## Premises and claim

**Student:** The Gallavotti–Cohen theorem compares the probabilities of opposite fluctuations in a dissipative steady state. But the dynamics is deterministic. Where do the probabilities come from, and what do you assume?

**Lecturer:** Let time be discrete, one step being a $C^2$ diffeomorphism $S$ of a compact connected Riemannian manifold $M$. I need three premises.

1. **Chaotic hypothesis.** The dynamics is taken to be a transitive Anosov map. It has a dense orbit, and the tangent spaces split continuously and invariantly as $E^u\oplus E^s$. Vectors in $E^s$ shrink at a uniform exponential rate under $S$, and those in $E^u$ do so under $S^{-1}$.
2. **Reversibility.** There is a smooth isometry $I$ with $I^2=\mathrm{id}$ and $IS=S^{-1}I$.
3. **Dissipation.** The phase-space contraction per step, $\sigma(x)=-\ln|\det DS(x)|$, has a positive steady-state mean $\sigma_+$.

By the Sinai–Ruelle–Bowen theorem, premise 1 yields a unique invariant probability measure $\mu$, the SRB measure, that gives the time averages of continuous observables for almost every initial point with respect to volume. All probabilities refer to $\mu$, and $\sigma_+=\int\sigma\,d\mu$.

**Student:** And which quantity fluctuates?

**Lecturer:** The contraction accumulated over $\tau$ steps, and its normalized average:

$$\Sigma_\tau(x)=\sum_{j=0}^{\tau-1}\sigma(S^jx)=-\ln|\det DS^\tau(x)|,\qquad p_\tau(x)=\frac{\Sigma_\tau(x)}{\tau\sigma_+}.$$

The determinant form follows from the chain rule. Since $\mu$ is invariant, $p_\tau$ has mean 1. Let $P_\tau(p,\delta)$ be the probability that $|p_\tau-p|<\delta$, and define the rate function

$$\zeta(p)=\lim_{\delta\to0}\lim_{\tau\to\infty}\frac1\tau\ln P_\tau(p,\delta).$$

In this sign convention $\zeta\le0$. The claim is that, for a bound $p^*$ which we shall identify,

$$\zeta(p)-\zeta(-p)=p\,\sigma_+,\qquad |p|<p^*. \tag{1}$$

## Reversing an orbit segment

**Student:** I doubt that your premises are compatible. If every contracting segment has an expanding reverse, shouldn't $\sigma_+$ vanish?

**Lecturer:** Let us construct the reverse. To the segment starting at $x$, assign the one starting at $\bar x=IS^\tau x$. Premise 2 gives $S^j\bar x=IS^{\tau-j}x$, so it visits the mirror images of the original points in the opposite order. Differentiating $S^\tau=IS^{-\tau}I$ at $\bar x$ gives

$$DS^\tau(\bar x)=DI(x)\,[DS^\tau(x)]^{-1}\,DI(\bar x). \tag{2}$$

An isometry has a determinant of modulus 1, so

$$\Sigma_\tau(\bar x)=-\Sigma_\tau(x). \tag{3}$$

If $\mu$ were invariant under $I$, averaging (3) would give $\sigma_+=0$, as you say. But no premise requires that invariance. Premise 3 therefore says that the steady state gives different weights to segments and their reverses.

**Student:** Then you need more than the determinant to compare them.

**Lecturer:** Yes. Let $\Lambda^u_\tau(x)$ and $\Lambda^s_\tau(x)$ be the factors by which $DS^\tau(x)$ multiplies volumes within $E^u$ and within $E^s$. Because $I$ preserves lengths and exchanges $S$ with $S^{-1}$, it turns vectors that shrink in the past into vectors that shrink in the future. It thus exchanges $E^u$ and $E^s$.

Now apply (2) to $E^u(\bar x)$, reading from the right. The first factor carries this space isometrically onto $E^s(S^\tau x)$. The second carries that back to $E^s(x)$, dividing volumes by $\Lambda^s_\tau(x)$. The third is again an isometry. Hence

$$\Lambda^u_\tau(\bar x)=\frac1{\Lambda^s_\tau(x)}. \tag{4}$$

**Student:** And next you will set the determinant equal to $\Lambda^u_\tau\Lambda^s_\tau$. But the two subspaces need not be orthogonal.

**Lecturer:** So we keep the angle. Let $g(x)$ be the volume of the parallelepiped spanned by an orthonormal basis of $E^u(x)$ together with one of $E^s(x)$. In two dimensions it is the sine of the angle between them. The image of this parallelepiped under $DS^\tau$ has volume $\Lambda^u_\tau\Lambda^s_\tau\,g(S^\tau x)$, so

$$e^{-\Sigma_\tau(x)}=\Lambda^u_\tau(x)\,\Lambda^s_\tau(x)\,\frac{g(S^\tau x)}{g(x)}. \tag{5}$$

The function $g$ is continuous and positive on a compact manifold, so $0<g_{\min}\le g\le1$.

## Weights from a Markov partition

**Student:** A single segment has no useful probability. What do you actually weigh?

**Lecturer:** Bundles of segments. By the theorem of Sinai and Bowen, $S$ has Markov partitions into arbitrarily small rectangles, whose boundaries have zero measure. Since $I$ exchanges stable and unstable directions, it carries a Markov partition into another. Their common refinement is a Markov partition whose rectangles are permuted by $I$, and we use that one.

A *cylinder* $C$ is the set of points that visit a prescribed, allowed sequence of rectangles at times $0,\dots,\tau$. Then $\bar C=IS^\tau C$ is the cylinder of the mirrored sequence in reverse order. Because $(IS^\tau)^2=\mathrm{id}$, the pairing of $C$ with $\bar C$ is one-to-one.

The Gibbs property of the SRB measure, a theorem that holds under premise 1, supplies the weights. There is a constant $K$, independent of $\tau$ and $C$, such that for every $x$ in $C$

$$\frac{1}{K\,\Lambda^u_\tau(x)}\le\mu(C)\le\frac{K}{\Lambda^u_\tau(x)}. \tag{6}$$

**Student:** Why does the unstable expansion appear, and not the full determinant?

**Lecturer:** Prescribing the future cuts the initial rectangle down along its unstable directions and leaves its stable extent intact. By the Markov property, $S^\tau$ stretches an unstable slice of $C$ right across the final rectangle, so the slice has a volume of order $1/\Lambda^u_\tau$. Along such slices $\mu$ has a density bounded above and away from zero, which turns that volume into the weight (6).

**Student:** You also let $x$ be any point of $C$. Couldn't $\Sigma_\tau$ vary across a cylinder by an amount that grows with $\tau$?

**Lecturer:** Two orbits in the same cylinder stay close from time 0 to time $\tau$. Their stable separation decays forward from the start, and their unstable separation decays backward from the end. At time $j$ their distance is thus at most a constant times $\theta^j+\theta^{\tau-j}$, with some $0<\theta<1$. Since $S$ is $C^2$, $\sigma$ is Lipschitz, and for some constant $b$

$$|\Sigma_\tau(x)-\Sigma_\tau(x')|\le b\sum_{j=0}^{\tau-1}\left(\theta^j+\theta^{\tau-j}\right)\le b\,\frac{1+\theta}{1-\theta}\equiv B. \tag{7}$$

The bound $B$ does not depend on $\tau$.

## The symmetry

**Lecturer:** Apply the upper bound in (6) to $C$ at $x$, and the lower bound to $\bar C$ at $\bar x$. Then use (4) and (5):

$$\frac{\mu(C)}{\mu(\bar C)}\le K^2\,\frac{\Lambda^u_\tau(\bar x)}{\Lambda^u_\tau(x)}=\frac{K^2}{\Lambda^u_\tau(x)\Lambda^s_\tau(x)}\le\frac{K^2}{g_{\min}}\,e^{\Sigma_\tau(x)}. \tag{8}$$

Take all cylinders that contain a point with $|p_\tau-p|<\delta$, and choose such a point $x$ in each. Their total measure is at least $P_\tau(p,\delta)$, and each chosen point has $\Sigma_\tau(x)<\tau\sigma_+(p+\delta)$.

By (3) and (7), every point of a partner cylinder satisfies $|p_\tau+p|<\delta+B/(\tau\sigma_+)$. Once $\tau>B/(\delta\sigma_+)$, the partners therefore have total measure at most $P_\tau(-p,2\delta)$. Multiplying (8) by $\mu(\bar C)$ and summing gives

$$P_\tau(p,\delta)\le\frac{K^2}{g_{\min}}\,e^{\tau\sigma_+(p+\delta)}\,P_\tau(-p,2\delta). \tag{9}$$

**Student:** That is an inequality with an unknown constant, and both probabilities might be zero. You promised an equation.

**Lecturer:** The vanishing probabilities are what $p^*$ excludes. Define

$$p^*=\lim_{\tau\to\infty}\max_x p_\tau(x).$$

The limit exists because $\max_x\Sigma_\tau$ is subadditive in $\tau$, and $p^*\ge1$ because the mean of $p_\tau$ is 1. By (3), the minimum of $p_\tau$ tends to $-p^*$. For $|p|>p^*$ the probabilities vanish at small $\delta$ and large $\tau$, so $\zeta=-\infty$. For $|p|<p^*$, the large-deviation theorem for Gibbs measures and Hölder continuous observables guarantees that $\zeta(p)$ exists and is finite.

In that interval, take the logarithm of (9) and divide by $\tau$. The term $\tau^{-1}\ln(K^2/g_{\min})$ tends to zero, whatever the constant is. Letting $\tau\to\infty$ and then $\delta\to0$ leaves

$$\zeta(p)-\zeta(-p)\le p\,\sigma_+.$$

The same argument applies with $-p$ in place of $p$, and gives $\zeta(p)-\zeta(-p)\ge p\,\sigma_+$. Together the two inequalities prove (1) under premises 1 to 3, with no assumption that the dissipation is weak.

## A biased multibaker chain

**Student:** Show me a conductor in which I can calculate both sides.

**Lecturer:** Take a chain of unit squares labelled by an integer $m$, with coordinates $(u,w)$ in each. Choose $r+\ell=1$ with $r>\ell>0$, and set

$$S(m,u,w)=\begin{cases}\left(m+1,\ u/r,\ \ell w\right), & 0\le u<r,\\ \left(m-1,\ (u-r)/\ell,\ \ell+rw\right), & r\le u<1.\end{cases}$$

The reversal is $I(m,u,w)=(m,\,1-w,\,1-u)$. After a right hop, $I$ gives $(m+1,\,1-\ell w,\,1-u/r)$, which lies in the left-moving strip. One more step gives $(m,\,1-w,\,1-u)$. After a left hop, $I$ gives $(m-1,\,r(1-w),\,(1-u)/\ell)$, and one more step gives the same result. Thus $SIS=I$ away from the strip edges, which have measure zero. The steady state refers to the motion with all cells identified.

**Student:** That map is discontinuous. It violates premise 1.

**Lecturer:** It does, so we derive the weights directly. The coordinate $u$ evolves independently of $w$. An interval $du$ has preimages of total length $r\,du+\ell\,du=du$, so an initially uniform ensemble stays uniform in $u$. A given sequence of $\tau$ hops, $n$ of them to the right, has

$$\Lambda^u_\tau=r^{-n}\ell^{-(\tau-n)},\qquad \Lambda^s_\tau=\ell^{\,n}r^{\tau-n}.$$

It occupies a $u$-interval of length $1/\Lambda^u_\tau$, which is (6) with $K=1$. The axes are orthogonal and the Jacobian is constant on each strip, so $g=1$ and $B=0$.

With $A=\ln(r/\ell)$, equation (5) gives $\Sigma_\tau=(2n-\tau)A$. The mean displacement per step is $r-\ell$ cells and the largest is one cell, so

$$\sigma_+=(r-\ell)A,\qquad p^*=\frac1{r-\ell}.$$

Counting the sequences gives the probability of $n$ right hops:

$$W_\tau(n)=\binom{\tau}{n}r^n\ell^{\,\tau-n}.$$

Put $f=n/\tau=\tfrac12[1+p(r-\ell)]$. Stirling's formula gives $\tau^{-1}\ln\binom{\tau}{n}\to-f\ln f-(1-f)\ln(1-f)$, and therefore

$$\zeta(p)=-f\ln\frac fr-(1-f)\ln\frac{1-f}{\ell}. \tag{10}$$

Reversing $p$ exchanges $f$ and $1-f$. The counting terms cancel in the difference, which leaves $\zeta(p)-\zeta(-p)=(2f-1)A=p\,\sigma_+$.

## Numerical illustration

**Student:** Where is the electric field in all this?

**Lecturer:** Let the chain model a semiconductor channel with a carrier of elementary positive charge $q_e$, in a field $\mathcal E$ at temperature $T$. As a premise of the model, fix the bias by $A=q_e\mathcal Ea/(k_BT)$, where $a$ is the cell length. Then $\Sigma_\tau$ is the work done by the field in units of $k_BT$, and $r=1/(1+e^{-A})$.

Take $T$ = 300 K, a field of 2.0 × 10⁶ V/m and an assumed cell length of 5 nm. The model then has $A$ = 0.387 and $r$ = 0.596, a drift of 0.191 cells per step, $\sigma_+$ = 0.0739 per step and $p^*$ = 5.23.

Compare runs in which a fraction $f$ = 0.65 of the hops go right with runs in which that fraction go left. They have $p=\pm p_0$, with $p_0$ = 1.57. The last row of the table is calculated from (10).

| $\tau$ | $\tau^{-1}\ln W_\tau(f\tau)$ | $\tau^{-1}\ln W_\tau(\tau-f\tau)$ | Difference |
|---|---|---|---|
| 20 | -0.0908 | -0.2068 | 0.1160 |
| 200 | -0.0204 | -0.1365 | 0.1160 |
| 2000 | -0.0083 | -0.1243 | 0.1160 |
| $\infty$ | -0.0063 | -0.1223 | 0.1160 |

**Student:** The two middle columns are still moving toward their limits, yet the difference stays put.

**Lecturer:** In this chain the binomial coefficients cancel at every $\tau$, so $W_\tau(n)/W_\tau(\tau-n)=e^{\Sigma_\tau}$, and the difference equals $p_0\sigma_+$ = 0.1160 in every row. Over 200 steps, a net displacement of 60 cells along the field is therefore 1.20 × 10¹⁰ times as probable as the same displacement against it.

Compare $\zeta(p)$ with its mirror image $\zeta(-p)$, both plotted from (10) for $|p|<p^*$ at the same bias $A$ = 0.387. The two are curved and reach zero at $p=1$ and $p=-1$ respectively, yet their difference is a straight line of slope $\sigma_+$ = 0.0739 across the whole interval, as (1) demands. The vertical line at $p_0$ = 1.57 meets the three curves at the values in the last row of the table.

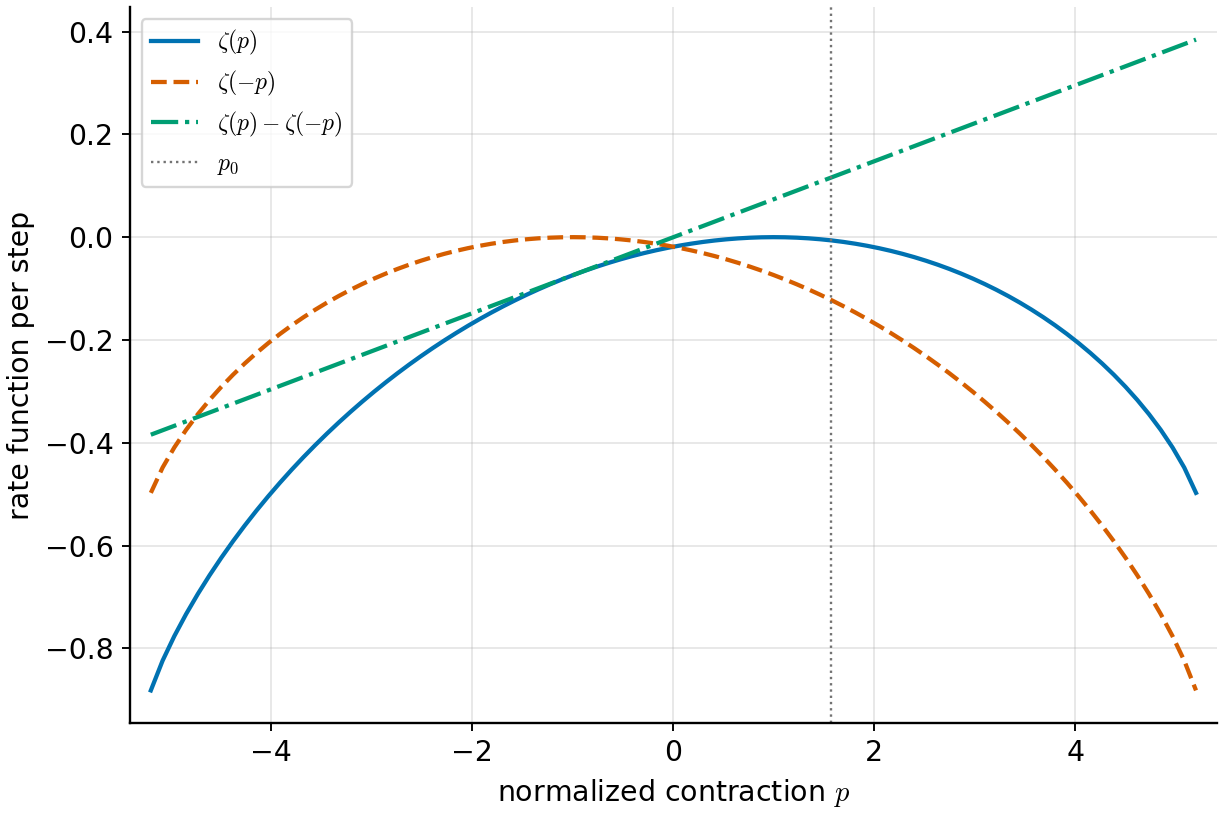

